## Dislocation-free zone and surface strain of a linearly graded buffer

### Premises and conventions

A film of thickness $h$ lies on a thick, unstrained (001) substrate with lattice constant $a_s$. The height $z$ runs from $0$ at the substrate to $h$ at the free surface. The relaxed lattice constant $a(z)$ of the film material defines the misfit

$$f(z)=\frac{a(z)-a_s}{a_s}=f'z ,\qquad f'>0 ,$$

with a constant gradient $f'$. The derivation rests on these premises:

1. Strains are small, and terms of first order in the misfit are kept.
2. Misfit lines run along two orthogonal in-plane directions with equal densities. For each direction, $\rho(z)\ge 0$ is the number of lines per unit area of the cross-section perpendicular to them. It is treated as a continuous distribution, which may include sheets of lines at single heights.
3. Each line has the in-plane edge component $b_{\rm eff}>0$, with the sign that relieves compression.
4. Each line costs a constant energy $E_d$ per length. Threading arms are not counted in the energy.
5. The biaxial modulus $M$ is constant, and the line distribution minimises the total energy.

### Strain left by the lines

Let

$$N(z)=\int_0^z\rho(z')\,dz'$$

be the number of lines of one direction below height $z$, per unit in-plane length. Consider a layer at height $z$ above a substrate length $L$. With as many lattice planes as the substrate, its relaxed length would be $L(1+f)$. The $NL$ lines below it remove material of total width $b_{\rm eff}NL$, so its relaxed length is $L(1+f-b_{\rm eff}N)$. The layer is held to the length $L$. To first order its strain is therefore $-e$, with the compressive strain

$$e(z)=f'z-b_{\rm eff}N(z). \tag{1}$$

By symmetry of the two arrays, both in-plane directions have this strain.

### Energy per area

The surface is free, so the normal stress vanishes. With in-plane strain $\varepsilon$ in both directions, $C_{11}\varepsilon_{zz}+2C_{12}\varepsilon=0$. Inserting $\varepsilon_{zz}$ into $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}$ gives

$$\sigma=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \tag{2}$$

The elastic energy density is $\tfrac12(\sigma\varepsilon+\sigma\varepsilon)=Me^2$. The line length per film area is $N(h)$ for each direction. The total energy per area is thus

$$U[\rho]=\int_0^h M e^2\,dz+2E_d\int_0^h\rho\,dz. \tag{3}$$

### Condition for equilibrium

Change the density by $\delta\rho(z)$. Equation (1) gives $\delta e(z)=-b_{\rm eff}\int_0^z\delta\rho(z')\,dz'$. Inserting this into (3) and exchanging the order of integration gives, to first order,

$$\delta U=\int_0^h G(z)\,\delta\rho(z)\,dz,\qquad
G(z)=2E_d-2Mb_{\rm eff}\int_z^h e(z')\,dz'. \tag{4}$$

$G(z)$ is the energy change per unit line length for an added pair of lines, one in each direction, at height $z$. Where lines are present, their density can be raised or lowered, so a minimum requires $G=0$. Where there are none, the density can be raised but not lowered, so it requires $G\ge0$.

At the surface the integral in (4) vanishes and $G(h)=2E_d>0$. Since $G$ is continuous, a zone below the surface must be free of lines. This suggests a solution with lines at every height $0<z<z_c$ and none above $z_c$.

**Below $z_c$.** Here $G(z)=0$ throughout. Differentiating (4) gives $G'(z)=2Mb_{\rm eff}e(z)=0$, so $e=0$. Differentiating (1) then gives

$$\rho=\frac{f'}{b_{\rm eff}}\qquad(0<z<z_c). \tag{5}$$

**Above $z_c$.** Here $N$ keeps the value $f'z_c/b_{\rm eff}$, and (1) gives

$$e(z)=f'(z-z_c)\qquad(z_c\le z\le h). \tag{6}$$

**Matching.** Let $w=h-z_c$ be the thickness of the line-free zone. The condition $G(z_c)=0$ reads

$$E_d=Mb_{\rm eff}\int_{z_c}^{h}f'(z-z_c)\,dz=\tfrac12Mb_{\rm eff}f'w^2 ,$$

and hence

$$\boxed{\,w=\sqrt{\frac{2E_d}{Mb_{\rm eff}f'}}\,,\qquad
e(h)=f'w=\sqrt{\frac{2E_df'}{Mb_{\rm eff}}}\,} \tag{7}$$

for $h>w$. The surface strain itself is $-e(h)$. Neither $w$ nor $e(h)$ depends on $h$: as the film grows, the line-free zone moves up with the surface.

### Proof that this is the minimum

Denote the solution (5)–(7) by the index 0. Its $G_0$ vanishes for $z\le z_c$. Above $z_c$, inserting (6) into (4) and using $2E_d=Mb_{\rm eff}f'w^2$ gives

$$G_0(z)=Mb_{\rm eff}f'\left[w^2-\left(w^2-(z-z_c)^2\right)\right]=Mb_{\rm eff}f'(z-z_c)^2\ge0 .$$

For any other admissible density $\rho$, write $e^2-e_0^2=(e-e_0)^2+2e_0(e-e_0)$. The second term, together with the line energy, gives the same integral as in (4), so that

$$U[\rho]-U[\rho_0]=\int_0^hM(e-e_0)^2\,dz+\int_0^hG_0\,(\rho-\rho_0)\,dz. \tag{8}$$

Since $G_0\rho_0=0$ at every height, the last integral equals $\int_0^h G_0\rho\,dz\ge0$. Both terms of (8) are non-negative, and no admissible distribution has a lower energy. Sheets of lines are included, because (8) holds for them as well.

The minimum energy follows from (3), (5) and (6):

$$U_0=\frac{Mf'^2w^3}{3}+\frac{2E_df'}{b_{\rm eff}}(h-w)
=Mf'^2w^2\left(h-\frac{2w}{3}\right). \tag{9}$$

For $h\le w$, the line-free state $e=f'z$ has

$$G(z)=2E_d-Mb_{\rm eff}f'(h^2-z^2)\ge 2E_d-Mb_{\rm eff}f'h^2\ge0 .$$

The same argument, with $\rho_0=0$, shows that this state is the minimum. The length $w$ is therefore also the critical thickness of the graded film.

### Consequences

By (7), a fourfold gradient halves the line-free zone and doubles the surface strain. By (5), it also raises the line density fourfold.

The in-plane lattice constant at the surface is $a_s(1+f'z_c)$ to first order. It equals the relaxed lattice constant of the material at height $h-w$. Of the compositions present in the film, the one found at depth $w$ is therefore the one with which a cap grows on the buffer without strain.

### Illustration: graded SiGe on Si

The Ge fraction rises linearly from zero, by 10 percent for each 1000 nm, up to a thickness $h=$ 2000 nm. The surface then contains 20 percent Ge.

The model takes the misfit as proportional to the Ge fraction, with an assumed value of 0.04 for pure Ge on Si. Further assumed parameters are $b_{\rm eff}=$ 0.2 nm and $E_d=$ 40 eV/nm. The elastic constants are assumed to vary linearly with composition, and $M$ is evaluated at the surface composition. The end points are compiled values, with temperature not stated:

| | $C_{11}$ (GPa) | $C_{12}$ (GPa) | Source |
|---|---|---|---|
| Si | 165.64 | 63.94 | Oses 2018 |
| Ge | 129 | 48 | Råsander 2015 |

Interpolation gives $C_{11}=$ 158 GPa and $C_{12}=$ 60.8 GPa, and (2) gives $M=$ 172 GPa. The misfit gradient is $f'=$ 40 cm$^{-1}$. Equations (5) and (7) then yield:

| Quantity | Model result |
|---|---|
| line-free zone $w$ | 305 nm |
| compressive surface strain $f'w$ | 0.122 percent |
| compressive surface stress $Mf'w$ | 0.210 GPa |
| line density per direction $f'/b_{\rm eff}$ | 2.00 × 10⁹ cm$^{-2}$ |

The film is thicker than $w$, as (7) requires. Seen from above, the lines of one direction, taken over all heights, have the mean spacing $b_{\rm eff}/[f'(h-w)]=$ 29.5 nm. A SiGe cap without strain needs a Ge content of 17.0 percent, compared with 20 percent at the surface of the buffer. These results belong to the model with its assumed misfit, Burgers component and line energy.

The compressive strain $e(z)$ is zero up to $z_c=$ 1695 nm and then rises parallel to the misfit $f'z$, reaching 0.122 percent at the surface, where the misfit is 0.800 percent. Both are plotted against height for the film of this illustration, with $h=$ 2000 nm, $f'=$ 40 cm$^{-1}$, $b_{\rm eff}=$ 0.2 nm, $E_d=$ 40 eV/nm and $M=$ 172 GPa held fixed.

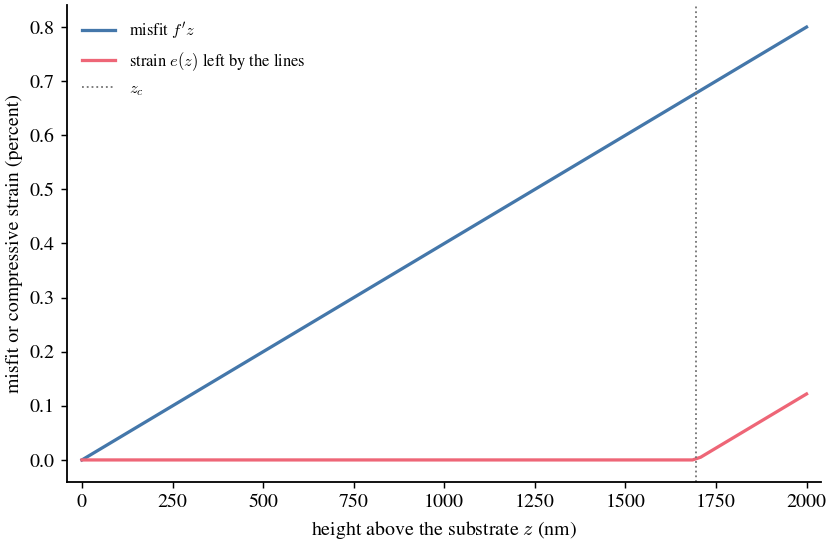

